When dopant molecules from a vapour bind irreversibly in a polymer film, a sharp front separates filled polymer from empty polymer. Advancing the front by one thin layer always takes the same number of molecules. The time this needs depends on what resists their supply. The figure shows a model with assumed, constant material parameters and few free dopants compared with binding sites.

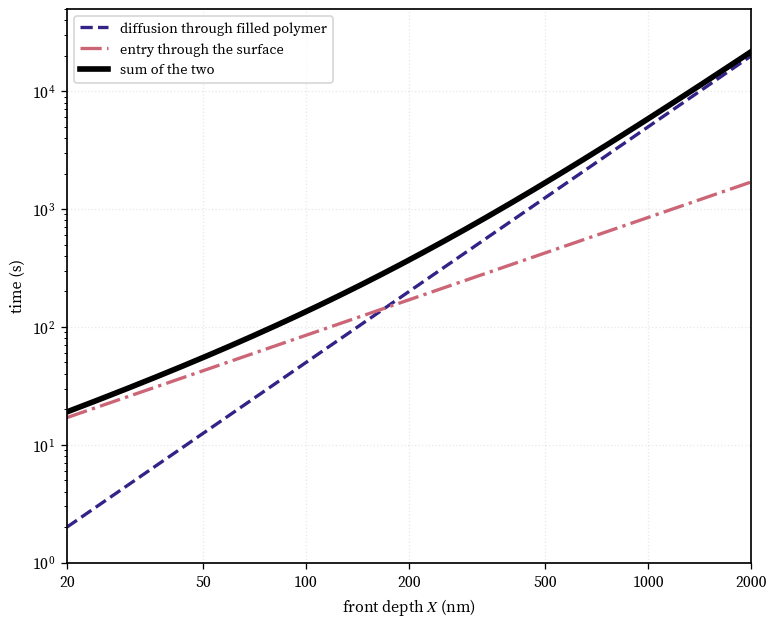

The salmon line shows the surface as the only resistance. Every layer then takes equally long to fill, and time grows as the front depth $X$.

The dashed line shows diffusion alone. Each new layer is supplied through all the filled ones, so time grows as $X^2$, twice as steep on these logarithmic axes.

The black curve combines them. Molecules pass the two resistances in series, so the times add:

$$t \propto \frac{X^2}{2} + bX$$

Here $b$ is the thickness of filled polymer that resists the flow as much as the surface does. Its value can be read from the figure. The two terms are equal at $X = 2b$, and the lines cross near 170 nm, so $b$ is about 85 nm. Beyond that depth, diffusion is the larger resistance. Yet at 85 nm the salmon line is still twice as high as the dashed one, because both show accumulated times, and the earlier layers filled through shorter paths.